# The Golden–Thompson inequality and the classical bound on $Z$

**Student.** For numbers, $e^{A+B}=e^Ae^B$. For matrices that can fail when they don't commute. What can survive?

**Lecturer.** An inequality between traces. Let $A$ and $B$ be Hermitian $d\times d$ matrices. The claim is

$$\mathrm{Tr}\,e^{A+B}\le \mathrm{Tr}\,e^Ae^B .$$

**Student.** The right side may not even be real. A product of Hermitian matrices need not be Hermitian.

**Lecturer.** Its trace is real and positive: by cyclicity, $\mathrm{Tr}\,e^Ae^B=\mathrm{Tr}\,e^{B/2}e^Ae^{B/2}$, and the last matrix is positive definite. The proof splits the exponentials into $N$ slices. Define

$$t_N=\mathrm{Tr}\left(e^{A/N}e^{B/N}\right)^N .$$

Then $t_1$ is the right side. I will show that $t_{2m}\le t_m$ for every integer $m\ge1$, and that $t_N\to\mathrm{Tr}\,e^{A+B}$.

## Step 1: a trace inequality for one matrix

**Lecturer.** For any square matrix $X$ and integer $m\ge1$,

$$|\mathrm{Tr}\,X^{2m}|\le\mathrm{Tr}\,(X^\dagger X)^m. \tag{1}$$

**Student.** For $m=1$ that is Cauchy–Schwarz with the inner product $\mathrm{Tr}\,Y^\dagger Z$. For larger $m$ I get $\mathrm{Tr}\,X^m(X^\dagger)^m$, in the wrong order.

**Lecturer.** So treat all orders together. Consider every word of $2m$ letters, each letter being $X$ or $X^\dagger$. There are finitely many, so some word attains the largest value $M$ of $|\mathrm{Tr}\,w|$. If $M=0$, both sides of (1) vanish. Let $M>0$.

Place the letters on a ring and count equal neighbours. Among the words attaining $M$, choose $w$ with the smallest count $e$. Suppose $e>0$. Rotate $w$, which leaves its trace unchanged, and cut it into halves $w=uv$ of $m$ letters each, so that one equal pair straddles the cut between $u$ and $v$. Cauchy–Schwarz gives

$$M^2=|\mathrm{Tr}\,uv|^2\le \mathrm{Tr}(uu^\dagger)\,\mathrm{Tr}(v^\dagger v)\le M^2 .$$

The last inequality holds because $uu^\dagger$ and $v^\dagger v$ are themselves words of $2m$ letters. Hence both attain $M$.

**Student.** Why should either be better than $w$?

**Lecturer.** Count. Let $u$ and $v$ contain $e_u$ and $e_v$ equal pairs inside them. One pair of $w$ was cut, so $e_u+e_v\le e-1$. In $uu^\dagger$, the letters meeting at each junction are adjoints of one another, hence different. Its count is therefore $2e_u$. Likewise $v^\dagger v$ has count $2e_v$. The smaller of $2e_u$ and $2e_v$ is at most $e_u+e_v\le e-1$. This contradicts the choice of $w$.

So $e=0$, and $w$ alternates between $X$ and $X^\dagger$. Its trace is $\mathrm{Tr}(X^\dagger X)^m$, which is therefore $M$. Since $X^{2m}$ is one of the words, (1) follows.

## Step 2: doubling the slices never raises the trace

**Lecturer.** Put $P=e^{A/2m}$, $Q=e^{B/2m}$ and $X=PQ$ in (1). Both $P$ and $Q$ are Hermitian and invertible, so

$$X^\dagger X=QP^2Q=Q\,(P^2Q^2)\,Q^{-1}.$$

Similar matrices have powers of equal trace. Therefore

$$|t_{2m}|\le\mathrm{Tr}(P^2Q^2)^m=\mathrm{Tr}\left(e^{A/m}e^{B/m}\right)^m=t_m .$$

**Student.** You need to remove the absolute value.

**Lecturer.** $PQ$ is similar to $Q^{1/2}PQ^{1/2}$, which is positive definite. Its powers have positive trace, so $t_{2m}>0$. Repeated doubling gives

$$t_{2^k}\le t_{2^{k-1}}\le\dots\le t_2\le t_1=\mathrm{Tr}\,e^Ae^B. \tag{2}$$

## Step 3: the Lie–Trotter limit

**Student.** Each slice makes a commutator error, and there are more and more slices. Why don't the errors pile up?

**Lecturer.** Because one slice errs at order $1/N^2$. Use the operator norm and set

$$S=e^{(A+B)/N},\qquad T=e^{A/N}e^{B/N},\qquad s=\|A\|+\|B\| .$$

The power series of $S$ and $T$ agree through first order in $1/N$. The remaining terms of each have total norm at most

$$e^{s/N}-1-\frac sN\le\frac{s^2}{2N^2}e^{s/N},$$

so $\|S-T\|\le (s^2/N^2)e^{s/N}$. Now telescope:

$$S^N-T^N=\sum_{j=0}^{N-1}S^j(S-T)T^{N-1-j}.$$

Since $\|S\|$ and $\|T\|$ are at most $e^{s/N}$,

$$\|S^N-T^N\|\le N\,\frac{s^2}{N^2}e^{s/N}e^{(N-1)s/N}=\frac{s^2e^s}{N}\to0 .$$

Here $S^N=e^{A+B}$, and $|\mathrm{Tr}\,Y|\le d\,\|Y\|$, so $t_N\to\mathrm{Tr}\,e^{A+B}$. Let $k\to\infty$ in (2). The Golden–Thompson inequality is proved.

## Step 4: a particle in a potential

**Student.** Then I set $A=-\beta p^2/2m$ and $B=-\beta V(x)$ and I'm done?

**Lecturer.** Not yet. These operators act on an infinite-dimensional space, and the proof used matrices. We keep the slicing and bound the slices directly.

The premises are these: one particle of mass $m$ on a line, $H=p^2/2m+V(x)$, with $V$ real, continuous and bounded below, and $\int e^{-\beta V}dx<\infty$. Here $\beta=1/k_BT$ and $h=2\pi\hbar$. From here on $m$ is the mass. For even $N$ define

$$G_N=e^{-\beta V/2N}\,e^{-\beta p^2/2mN}\,e^{-\beta V/2N}.$$

In position space, $e^{-\tau p^2/2m}$ has the kernel

$$K_\tau(x-y)=\int\frac{dp}{2\pi\hbar}\,e^{-\tau p^2/2m+ip(x-y)/\hbar}=\sqrt{\frac{m}{2\pi\tau\hbar^2}}\;e^{-m(x-y)^2/2\tau\hbar^2}.$$

The operator $C=G_N^{N/2}$ is self-adjoint with a real, symmetric, non-negative kernel. Thus $G_N^N=C^2$ is a positive operator, and its trace is the double integral of the squared kernel of $C$. Written out with $x_{N+1}=x_1$,

$$\mathrm{Tr}\,G_N^N=\int dx_1\cdots dx_N\prod_{i=1}^NK_{\beta/N}(x_i-x_{i+1})\;e^{-\frac{\beta}{N}\sum_iV(x_i)} .$$

**Student.** The potential is evaluated at $N$ different points. The classical integral has one.

**Lecturer.** The inequality of arithmetic and geometric means separates them:

$$e^{-\frac{\beta}{N}\sum_iV(x_i)}=\prod_{i=1}^N\left(e^{-\beta V(x_i)}\right)^{1/N}\le\frac1N\sum_{i=1}^Ne^{-\beta V(x_i)} .$$

In the $i$-th term, integrate over every coordinate except $x_i$. The kernels compose as $\int K_\sigma(x-y)K_\tau(y-z)\,dy=K_{\sigma+\tau}(x-z)$, so the closed ring leaves $K_\beta(0)$. All $N$ terms are equal, and

$$\mathrm{Tr}\,G_N^N\le K_\beta(0)\int e^{-\beta V(x)}dx=\int\frac{dx\,dp}{h}\,e^{-\beta(p^2/2m+V(x))}=Z_{\rm cl}. \tag{3}$$

The middle equality is the momentum integral for $K_\beta(0)$.

**Student.** And the limit? The norm estimate used finite $\|A\|$ and $\|B\|$.

**Lecturer.** We replace it by two theorems. By Kato's theorem, $H$ is essentially self-adjoint on smooth functions of compact support under our premises on $V$. Trotter's product formula, in its symmetric form, then gives $G_N^N\varphi\to e^{-\beta H}\varphi$ for each state $\varphi$. Take any finite orthonormal set $\varphi_1,\dots,\varphi_r$. Since $G_N^N$ is positive, a partial sum of its diagonal elements cannot exceed its trace:

$$\sum_{n=1}^r\langle\varphi_n|e^{-\beta H}|\varphi_n\rangle=\lim_{N\to\infty}\sum_{n=1}^r\langle\varphi_n|G_N^N|\varphi_n\rangle\le Z_{\rm cl}.$$

The bound does not depend on $r$. Extending the set to a full basis gives

$$Z_{\rm q}=\mathrm{Tr}\,e^{-\beta H}\le Z_{\rm cl}.$$

**Student.** So the quantum free energy is lower, too?

**Lecturer.** Higher. $F=-k_BT\ln Z$ decreases as $Z$ grows, so $F_{\rm q}\ge F_{\rm cl}$ at the same temperature.

**Student.** I want to test the factor $1/h$ on a case I can solve.

**Lecturer.** Take $V=m\omega^2x^2/2$ and $u=\beta\hbar\omega$. The two Gaussian integrals give $Z_{\rm cl}=1/u$. The levels $\hbar\omega(n+\tfrac12)$ give a geometric series with sum $Z_{\rm q}=1/[2\sinh(u/2)]$. The power series of $\sinh$ has non-negative coefficients, so $2\sinh(u/2)\ge u$, and $Z_{\rm q}\le Z_{\rm cl}$.

## Step 5: spin 1/2 in crossed fields

**Student.** A spin has no $x$ and $p$. What does the inequality say there?

**Lecturer.** The matrix version applies directly. Let perpendicular fields along $x$ and $z$ contribute the Zeeman energies $\varepsilon_x$ and $\varepsilon_z$:

$$H=-\varepsilon_x\sigma_x-\varepsilon_z\sigma_z,\qquad a=\beta\varepsilon_x,\qquad b=\beta\varepsilon_z .$$

So $A=a\sigma_x$ and $B=b\sigma_z$. The Pauli matrices anticommute and square to the identity, hence $(A+B)^2=r^2\,\mathbb 1$ with $r=\sqrt{a^2+b^2}$. For $r>0$, separating even and odd powers gives

$$e^{A+B}=\cosh r\;\mathbb 1+\frac{\sinh r}{r}(A+B),\qquad Z=\mathrm{Tr}\,e^{A+B}=2\cosh r .$$

For the product,

$$e^Ae^B=(\cosh a+\sigma_x\sinh a)(\cosh b+\sigma_z\sinh b).$$

The traces of $\sigma_x$, $\sigma_z$ and $\sigma_x\sigma_z$ vanish, so $\mathrm{Tr}\,e^Ae^B=2\cosh a\cosh b$. Golden–Thompson becomes

$$\cosh\sqrt{a^2+b^2}\le\cosh a\,\cosh b .$$

**Student.** Put in numbers, and show me the intermediate slices.

**Lecturer.** Take a model spin at 1.5 K with assumed Zeeman energies $\varepsilon_x=$ 0.1 meV and $\varepsilon_z=$ 0.15 meV. Then $a=$ 0.7736 and $b=$ 1.160. The sliced traces are:

| Quantity | Value |
|---|---|
| $t_1=2\cosh a\cosh b$ | 4.6069 |
| $t_2$ | 4.3703 |
| $t_4$ | 4.3043 |
| $Z=2\cosh\sqrt{a^2+b^2}$ | 4.2816 |

The values descend towards $Z$, as (2) and the Lie–Trotter limit require. The free energy is $F=-k_BT\ln Z=$ −0.1880 meV. The product trace supplies the lower bound $-k_BT\ln t_1=$ −0.1975 meV, which lies 0.00946 meV below $F$.

Step 5 is shown here over a range of temperatures: the free energy $F$ and the lower bounds $-k_BT\ln t_N$ for $N=1,2,4$, with the Zeeman energies held at $\varepsilon_x=$ 0.1 meV and $\varepsilon_z=$ 0.15 meV. Each doubling of the slices lifts the bound towards $F$, and the gaps widen as the spin is cooled.

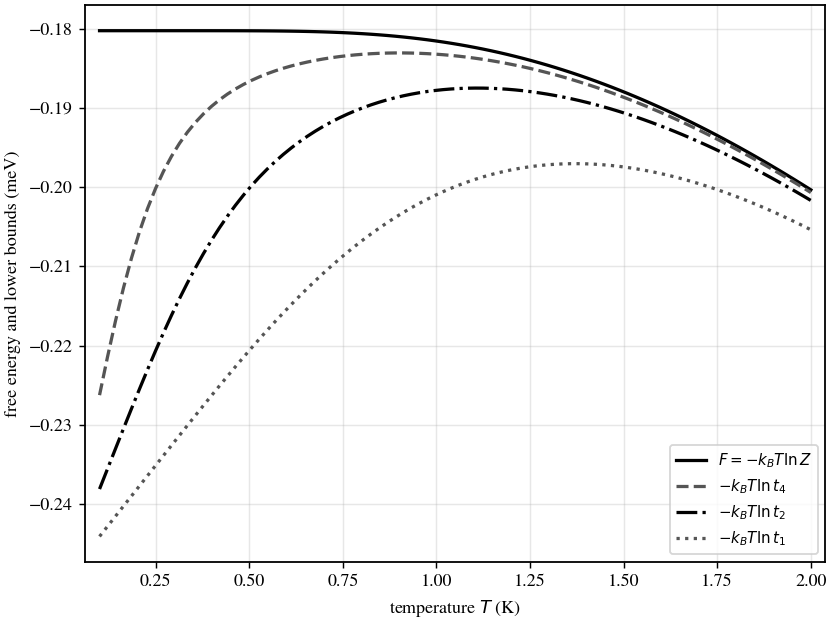

